\section*{Energy derivative of the boundary ratio and normalisation in the radial Dirac equation}

A bound state in a central field has to satisfy one condition at the origin and another at infinity. At a trial energy we can build one solution for each condition and compare the two at a matching radius $R$, through the ratio $Q/P$ of the small to the large radial component. We shall show that the energy derivative of this ratio is fixed by a normalisation integral. That one relation gives the direction in which the ratio moves, a correction to the trial energy, and the amplitude of the normalised state.

\subsection*{Premises and conventions}

An electron of mass $m$ moves in a real, central potential energy $V(r)$ that does not depend on the energy of the electron. We measure the energy from the rest energy, $W=E-mc^2$. In the standard representation, with upper and lower two-component spinors $\phi$ and $\chi$ and Pauli matrices $\boldsymbol\sigma$, the stationary Dirac equation reads
\begin{equation}
c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=(W-V)\,\phi,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\phi=(W-V+2mc^2)\,\chi .
\label{dirac}
\end{equation}
The angles are separated by writing
\begin{equation}
\phi=\frac{P(r)}{r}\,\Omega_{\kappa\mu},\qquad
\chi=\frac{iQ(r)}{r}\,\Omega_{-\kappa\mu}.
\label{ansatz}
\end{equation}
Here $\Omega_{\kappa\mu}$ is a spinor spherical harmonic, normalised on the unit sphere, and $\mu$ is the projection of the total angular momentum $j$. With $l$ the orbital quantum number of $\phi$, we have $\kappa=-(l+1)$ for $j=l+1/2$ and $\kappa=l$ for $j=l-1/2$, so an $s$ state has $\kappa=-1$. The phases are chosen so that $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$. This choice and the factor $i$ in \eqref{ansatz} fix the sign of $Q$, and with it the signs in the results. A normalised state has $\int_0^\infty(P^2+Q^2)\,dr=1$.

We make three assumptions about the potential.
\begin{enumerate}
\item $V(r)$ is continuous for $r>0$.
\item Near the origin $rV(r)$ is a convergent power series with constant term $-\zeta\hbar c$, where $0\le\zeta<|\kappa|$. A point nucleus of charge number $Z$ has $\zeta=Z\alpha$, with $\alpha$ the fine-structure constant. A potential that is finite at the origin has $\zeta=0$.
\item Beyond some radius $V(r)$ equals a constant, which may be zero, divided by $r$.
\end{enumerate}
Wherever a solution decaying at infinity is used, the energy lies in the gap $-2mc^2<W<0$. A prime denotes $\partial/\partial r$ at fixed $W$, and a dot denotes $\partial/\partial W$ at fixed $r$.

\subsection*{Step 1: the radial equations}

The operator identity $\boldsymbol\sigma\cdot\mathbf p=\boldsymbol\sigma\cdot\hat{\mathbf r}\,(-i\hbar\,\partial_r+i\,\boldsymbol\sigma\cdot\mathbf L/r)$ and the eigenvalue relation $\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa\mu}=-\hbar(\kappa+1)\Omega_{\kappa\mu}$ give, for any radial function $f$,
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,\frac{f}{r}\,\Omega_{\kappa\mu}
=\frac{i\hbar}{r}\Big(f'+\frac{\kappa}{r}f\Big)\Omega_{-\kappa\mu}.
\end{equation}
Apply this to $\phi$, and with $\kappa$ replaced by $-\kappa$ to $\chi$. The angular factors cancel from \eqref{dirac} and leave
\begin{equation}
P'=-\frac{\kappa}{r}P+AQ,\qquad Q'=\frac{\kappa}{r}Q-BP,
\label{radial}
\end{equation}
with the abbreviations
\begin{equation}
A=\frac{W-V+2mc^2}{\hbar c},\qquad B=\frac{W-V}{\hbar c}.
\end{equation}
The coefficients are real, so we take $P$ and $Q$ real. By the uniqueness theorem for linear differential equations, a solution with $P=Q=0$ at one radius $r>0$ vanishes everywhere. The two components of a nontrivial solution therefore have no common zero, and $P^2+Q^2$ is positive at every $r>0$.

\subsection*{Step 2: the outward and inward solutions}

Near the origin insert the series $P=r^\gamma\sum_s p_sr^s$ and $Q=r^\gamma\sum_s q_sr^s$, with $s=0,1,2,\dots$, into \eqref{radial}. Both $A$ and $B$ start with $\zeta/r$, so the lowest power of $r$ gives
\begin{equation}
(\gamma+\kappa)p_0-\zeta q_0=0,\qquad \zeta p_0+(\gamma-\kappa)q_0=0.
\end{equation}
A nonzero pair $(p_0,q_0)$ exists when $\gamma^2=\kappa^2-\zeta^2$. Our boundary condition at the origin is the choice of the positive root,
\begin{equation}
\gamma=\sqrt{\kappa^2-\zeta^2}>0 .
\end{equation}
We call this the regular or outward solution, $(P_{\rm out},Q_{\rm out})$. The equations for $p_0$ and $q_0$ do not contain $W$, so this pair can be held fixed as the energy varies.

At order $s\ge1$ the same two equations appear with $\gamma+s$ in place of $\gamma$, and with right-hand sides made of earlier coefficients multiplied by constants or by linear functions of $W$. Their determinant is $(\gamma+s)^2-\gamma^2=s(2\gamma+s)$, which is positive. Each coefficient is thus a polynomial in $W$. By the Frobenius theorem the series converges near the origin, uniformly on bounded sets of $W$, and the solution is analytic in $W$. In particular $P_{\rm out}$, $Q_{\rm out}$ and their energy derivatives all vanish at least as fast as $r^\gamma$ when $r\to0$.

At large $r$ the coefficient matrix of \eqref{radial} tends to a constant matrix with eigenvalues $\pm k$, where
\begin{equation}
k=\frac{\sqrt{-W(W+2mc^2)}}{\hbar c}
\end{equation}
is real and positive in the gap. Under the third assumption, the asymptotic theory of linear differential equations supplies one decaying solution, unique up to a factor, whose components behave as $r^\eta e^{-kr}$ with an exponent $\eta$ that depends on $W$. It can be chosen analytic in $W$, and its asymptotic form can be differentiated with respect to $W$. We call it the inward solution, $(P_{\rm in},Q_{\rm in})$. Differentiation brings down factors of $r$ and $\ln r$, so its energy derivatives also decay exponentially.

Both solutions exist at every energy in the gap. The energy is a bound-state eigenvalue when they are proportional to each other, because one function then meets both boundary conditions.

\subsection*{Step 3: a local identity}

We now ask how a solution changes when the energy changes. Since $V$ does not depend on $W$, we have $\dot A=\dot B=1/(\hbar c)$. Differentiating \eqref{radial} with respect to $W$ gives
\begin{equation}
\dot P'=-\frac{\kappa}{r}\dot P+A\dot Q+\frac{Q}{\hbar c},\qquad
\dot Q'=\frac{\kappa}{r}\dot Q-B\dot P-\frac{P}{\hbar c}.
\label{varied}
\end{equation}
These are the original equations with one source term added to each. The quotient rule for $Q/P$ has the numerator
\begin{equation}
S=P\dot Q-Q\dot P,
\end{equation}
so this is the combination to follow along $r$. Its radial derivative has four terms, which we evaluate with \eqref{radial} and \eqref{varied}:
\begin{equation}
\begin{aligned}
P'\dot Q&=-\frac{\kappa}{r}P\dot Q+AQ\dot Q,\\
P\dot Q'&=\frac{\kappa}{r}P\dot Q-BP\dot P-\frac{P^2}{\hbar c},\\
-Q'\dot P&=-\frac{\kappa}{r}Q\dot P+BP\dot P,\\
-Q\dot P'&=\frac{\kappa}{r}Q\dot P-AQ\dot Q-\frac{Q^2}{\hbar c}.
\end{aligned}
\end{equation}
In the sum, the terms with $\kappa$, with $A$ and with $B$ cancel in pairs. The two source terms remain:
\begin{equation}
S'=-\frac{P^2+Q^2}{\hbar c}.
\label{local}
\end{equation}
This identity holds at any trial energy, whether or not it is an eigenvalue.

If the solution is multiplied by a smooth nonzero factor $C(W)$, the terms containing $\dot C$ cancel in $S$, and $S$ becomes $C^2S$. Both sides of \eqref{local} then scale alike. We may therefore scale either solution as we please at each energy.

\subsection*{Step 4: the derivative of the boundary ratio}

Choose a radius $R>0$, keep it fixed as $W$ varies, and define
\begin{equation}
N_{\rm out}=\int_0^R(P_{\rm out}^2+Q_{\rm out}^2)\,dr,\qquad
N_{\rm in}=\int_R^\infty(P_{\rm in}^2+Q_{\rm in}^2)\,dr .
\end{equation}
Both integrals are finite by Step 2 and positive by Step 1. For the outward solution $S$ vanishes at the origin, and we integrate \eqref{local} from $0$ to $R$. For the inward solution $S$ vanishes at infinity, and we integrate from $R$ to infinity. The results are
\begin{equation}
S_{\rm out}(R)=-\frac{N_{\rm out}}{\hbar c},\qquad
S_{\rm in}(R)=+\frac{N_{\rm in}}{\hbar c}.
\label{ends}
\end{equation}
The signs differ because $R$ is the upper limit of one integral and the lower limit of the other.

Define the boundary ratio $y=Q(R)/P(R)$ for each solution. Where $P(R)\ne0$, the quotient rule gives $\dot y=S(R)/P(R)^2$. For the regular solution we obtain the central result,
\begin{equation}
\boxed{\;\frac{dy_{\rm out}}{dW}
=-\frac{1}{\hbar c\,P_{\rm out}(R)^2}\int_0^R(P_{\rm out}^2+Q_{\rm out}^2)\,dr\;}
\label{main}
\end{equation}
and for the decaying solution its counterpart,
\begin{equation}
\frac{dy_{\rm in}}{dW}
=+\frac{1}{\hbar c\,P_{\rm in}(R)^2}\int_R^\infty(P_{\rm in}^2+Q_{\rm in}^2)\,dr .
\label{mainin}
\end{equation}
The right-hand sides contain the solutions at a single energy. One integration of the radial equations on each side of $R$ thus yields both the ratios and their slopes. Equation \eqref{main} uses the potential on $(0,R]$ and the first two assumptions, so it holds for every real $W$ with $P_{\rm out}(R)\neq0$. Equation \eqref{mainin} uses the third assumption and an energy in the gap.

\subsection*{Step 5: monotonic behaviour and poles}

By \eqref{main}, $y_{\rm out}$ decreases strictly on every energy interval in which $P_{\rm out}(R)$ does not vanish. By \eqref{mainin}, $y_{\rm in}$ increases strictly on every interval in which $P_{\rm in}(R)$ does not vanish.

Now let $P_{\rm out}(R)=0$ at an energy $W_p$. Then $Q_{\rm out}(R)\ne0$ by Step 1, and \eqref{ends} reduces to $Q_{\rm out}\dot P_{\rm out}=N_{\rm out}/(\hbar c)$ at $r=R$. Hence $\dot P_{\rm out}(R)$ is nonzero, and the zero is simple. Expanding the denominator of $y_{\rm out}$ to first order in $W-W_p$ gives
\begin{equation}
y_{\rm out}=\frac{\hbar c\,Q_{\rm out}(R)^2}{N_{\rm out}}\,\frac{1}{W-W_p}+O(1),
\label{pole}
\end{equation}
with the coefficient evaluated at $W_p$. The residue is positive. As $W$ rises through $W_p$, the ratio falls to $-\infty$ and returns from $+\infty$. Between two neighbouring poles it therefore takes every real value once. The same argument for the inward solution gives simple poles with negative residues.

\subsection*{Step 6: the shooting correction}

Shooting means adjusting $W$ until the two solutions join at $R$. Define the mismatch
\begin{equation}
\Delta(W)=y_{\rm out}(W)-y_{\rm in}(W).
\end{equation}
If $\Delta=0$, the two solutions are proportional at $R$, and by uniqueness they are proportional everywhere, so $W$ is an eigenvalue. Conversely, every eigenvalue $W_*$ whose state has $P(R)\ne0$ is a zero of $\Delta$. A state with a node of $P$ at $R$ appears as a common pole of the two ratios, so we choose $R$ away from the nodes of the state sought.

At the trial energy, scale the solutions so that their large components agree, $P_{\rm out}(R)=P_{\rm in}(R)=P(R)$. The joined function has a continuous $P$ and a jump in $Q$, and its norm is
\begin{equation}
N=N_{\rm out}+N_{\rm in}=\int_0^\infty(P^2+Q^2)\,dr .
\end{equation}
With this scaling, the definition of $\Delta$ and the difference of \eqref{main} and \eqref{mainin} become
\begin{equation}
\Delta=\frac{Q_{\rm out}(R)-Q_{\rm in}(R)}{P(R)},\qquad
\dot\Delta=-\frac{N}{\hbar c\,P(R)^2}.
\label{slope}
\end{equation}
Newton's method replaces $\Delta$ by its tangent and moves to the zero of that line, so $\delta W=-\Delta/\dot\Delta$. Inserting \eqref{slope} gives
\begin{equation}
\boxed{\;\delta W=\frac{\hbar c\,P(R)\,\big[Q_{\rm out}(R)-Q_{\rm in}(R)\big]}{N}\;}
\label{shoot}
\end{equation}
The product $PQ/N$ is an inverse length, so $\delta W$ is an energy, and a common factor in $P$ and $Q$ cancels. One cycle of the iteration consists of finding both solutions, matching $P$ at $R$, integrating the norm, and replacing $W$ by $W+\delta W$.

By Step 5 every pole of $\Delta$ has a positive residue, and by \eqref{slope} $\Delta$ decreases between poles. Between two neighbouring poles in the gap there is therefore one eigenvalue. For a trial energy in the same interval, $\Delta>0$ means $W<W_*$ and $\Delta<0$ means $W>W_*$. Since $\delta W$ has the sign of $\Delta$, the correction points towards the eigenvalue. Two trial energies in the interval with opposite signs of $\Delta$ bracket it, and replacing any step that leaves the bracket by the midpoint keeps the iteration inside.

The rate of convergence follows from Taylor's theorem. For some energy $\xi$ between $W$ and $W_*$,
\begin{equation}
0=\Delta(W)+\dot\Delta(W)(W_*-W)+\tfrac12\ddot\Delta(\xi)(W_*-W)^2 .
\end{equation}
Dividing by $\dot\Delta(W)$, which is nonzero, and rearranging gives
\begin{equation}
W+\delta W-W_*=\frac{\ddot\Delta(\xi)}{2\dot\Delta(W)}\,(W-W_*)^2 .
\label{quadratic}
\end{equation}
The prefactor is bounded near $W_*$, so the iteration converges quadratically from a sufficiently close start.

\subsection*{Step 7: normalisation from the slope}

At $W=W_*$ the jump in $Q$ vanishes and the joined function is the eigenfunction. Its normalised large component is $\hat P=P/\sqrt N$. The second relation in \eqref{slope} then reads
\begin{equation}
\hat P(R)^2=-\frac{1}{\hbar c\,\dot\Delta(W_*)} .
\label{norm}
\end{equation}
The zero of the mismatch gives the energy, and the slope at that zero gives the normalised amplitude at the matching radius. The small component follows as $\hat Q(R)=y_{\rm out}\hat P(R)$.

\subsection*{Numerical illustration: the 1s level of lead}

We assume a model of one electron in the field of a point nucleus with the charge number of lead, $Z=82$, so that $V=-\zeta\hbar c/r$ at all radii. All numbers below belong to this model. With $\kappa=-1$ we have $\zeta=0.598383$ and $\gamma=0.801210$.

For this potential the two solutions can be written down at any trial energy in the gap. Introduce the dimensionless quantities
\begin{equation}
\epsilon=1+\frac{W}{mc^2},\quad \lambda=\sqrt{1-\epsilon^2},\quad
\nu=\frac{\zeta}{\lambda},\quad \rho=\frac{2\lambda mc\,r}{\hbar},
\end{equation}
together with $a=\gamma-\nu\epsilon$ and $b=2\gamma+1$, and substitute
\begin{equation}
P=\sqrt{1+\epsilon}\,\rho^\gamma e^{-\rho/2}(F+G),\qquad
Q=-\sqrt{1-\epsilon}\,\rho^\gamma e^{-\rho/2}(F-G).
\end{equation}
After the prefactors are divided out, the sum and the difference of the equations \eqref{radial} are
\begin{equation}
\rho\frac{dF}{d\rho}+aF=(\nu+1)G,\qquad
\rho\frac{dG}{d\rho}+(b-1-a-\rho)G=(1-\nu)F .
\label{FG}
\end{equation}
Eliminating $G$ and using $a(a-b+1)=\nu^2-1$ gives Kummer's equation,
\begin{equation}
\rho\frac{d^2F}{d\rho^2}+(b-\rho)\frac{dF}{d\rho}-aF=0 .
\end{equation}
Kummer's function $M(a,b,\rho)$ equals 1 at the origin and gives the outward solution. Tricomi's function $U(a,b,\rho)$ behaves as $\rho^{-a}$ at infinity and gives the inward one. The operator $\rho\,d/d\rho+a$ turns them into $aM(a+1,b,\rho)$ and $a(a-b+1)U(a+1,b,\rho)$ respectively, so the first equation in \eqref{FG} yields
\begin{equation}
\begin{aligned}
F_{\rm out}&=M(a,b,\rho),& G_{\rm out}&=\frac{a}{\nu+1}\,M(a+1,b,\rho),\\
F_{\rm in}&=U(a,b,\rho),& G_{\rm in}&=(\nu-1)\,U(a+1,b,\rho).
\end{aligned}
\end{equation}
At $\epsilon=\gamma$ we have $\lambda=\zeta$, $\nu=1$ and $a=0$, and both solutions reduce to $F=1$, $G=0$. This nodeless state is the 1s level, with
\begin{equation}
W_*=mc^2(\gamma-1)=-101.581345\ \mathrm{keV}.
\end{equation}
We use this value to measure the error of the iteration.

We match at $R=\hbar/(\zeta mc)=0.6453$ pm and start from the nonrelativistic energy $W_0=-\zeta^2mc^2/2$. The norm integrals are evaluated by quadrature. At $W_0$, the integrals in \eqref{main} and \eqref{mainin} give $mc^2\dot y_{\rm out}=-1.46370$ and $mc^2\dot y_{\rm in}=2.15759$. Central differences of the ratios themselves, with energy steps of $\pm10$ eV, give $-1.46370$ and $2.15759$.

With the scaling $P(R)=1$, the norm $N$ is a length and \eqref{shoot} becomes $\delta W=(\hbar c/R)\,\Delta/(N/R)$, where $\hbar c/R=305.773$ keV. Three cycles give the following values.

\begin{center}
\begin{tabular}{crrrrr}
\hline
$n$ & $W_n$ (keV) & $\Delta$ & $N/R$ & $\delta W$ (eV) & $W_n-W_*$ (eV)\\
\hline
0 & $-91.484681$ & $-0.06750686$ & $2.16692$ & $-9525.867$ & $10096.664$\\
1 & $-101.010547$ & $-0.00362238$ & $1.94610$ & $-569.151$ & $570.798$\\
2 & $-101.579698$ & $-0.00001042$ & $1.93494$ & $-1.646$ & $1.646$\\
\hline
\end{tabular}
\end{center}

Each correction has the sign opposite to the error. The third one leads to $W_3=-101.581345$ keV, which differs from $W_*$ by $0.0136$ meV. The quotient $mc^2(W_{n+1}-W_*)/(W_n-W_*)^2$ takes the values $2.86$, $2.58$ and $2.57$ for $n=0,1,2$, settling towards a constant as \eqref{quadratic} requires.

The falling ratio $y_{\rm out}$ and the rising ratio $y_{\rm in}$ cross at the 1s level $W_*$ in the figure, which shows both against the trial energy for $Z=82$, $\kappa=-1$ and $R=0.6453$ pm. The straight lines are their tangents at $W_0$, with slopes given by the norm integrals in \eqref{main} and \eqref{mainin}. The first shooting correction moves the energy to the point where these tangents meet, $W_1$, which lies only 0.57 keV above $W_*$.

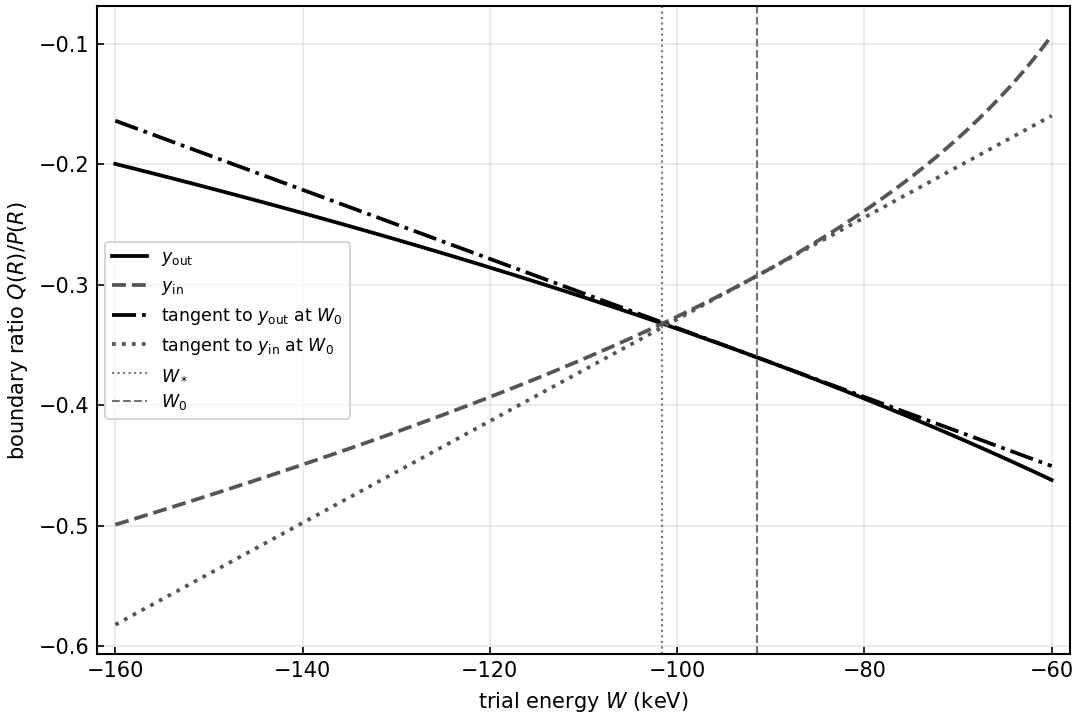

Finally we obtain the amplitude. In the 1s state $\rho=2r/R$ and $P^2+Q^2=2\rho^{2\gamma}e^{-\rho}$, so the norm is $R\,\Gamma(2\gamma+1)$ and direct normalisation gives
\begin{equation}
R\,\hat P(R)^2=\frac{(1+\gamma)\,4^\gamma e^{-2}}{\Gamma(2\gamma+1)}=0.516821.
\end{equation}
Equation \eqref{norm}, with the slope taken from a central difference of $\Delta$ about $W_*$, gives $R\,\hat P(R)^2=0.516821$ from the boundary ratios alone.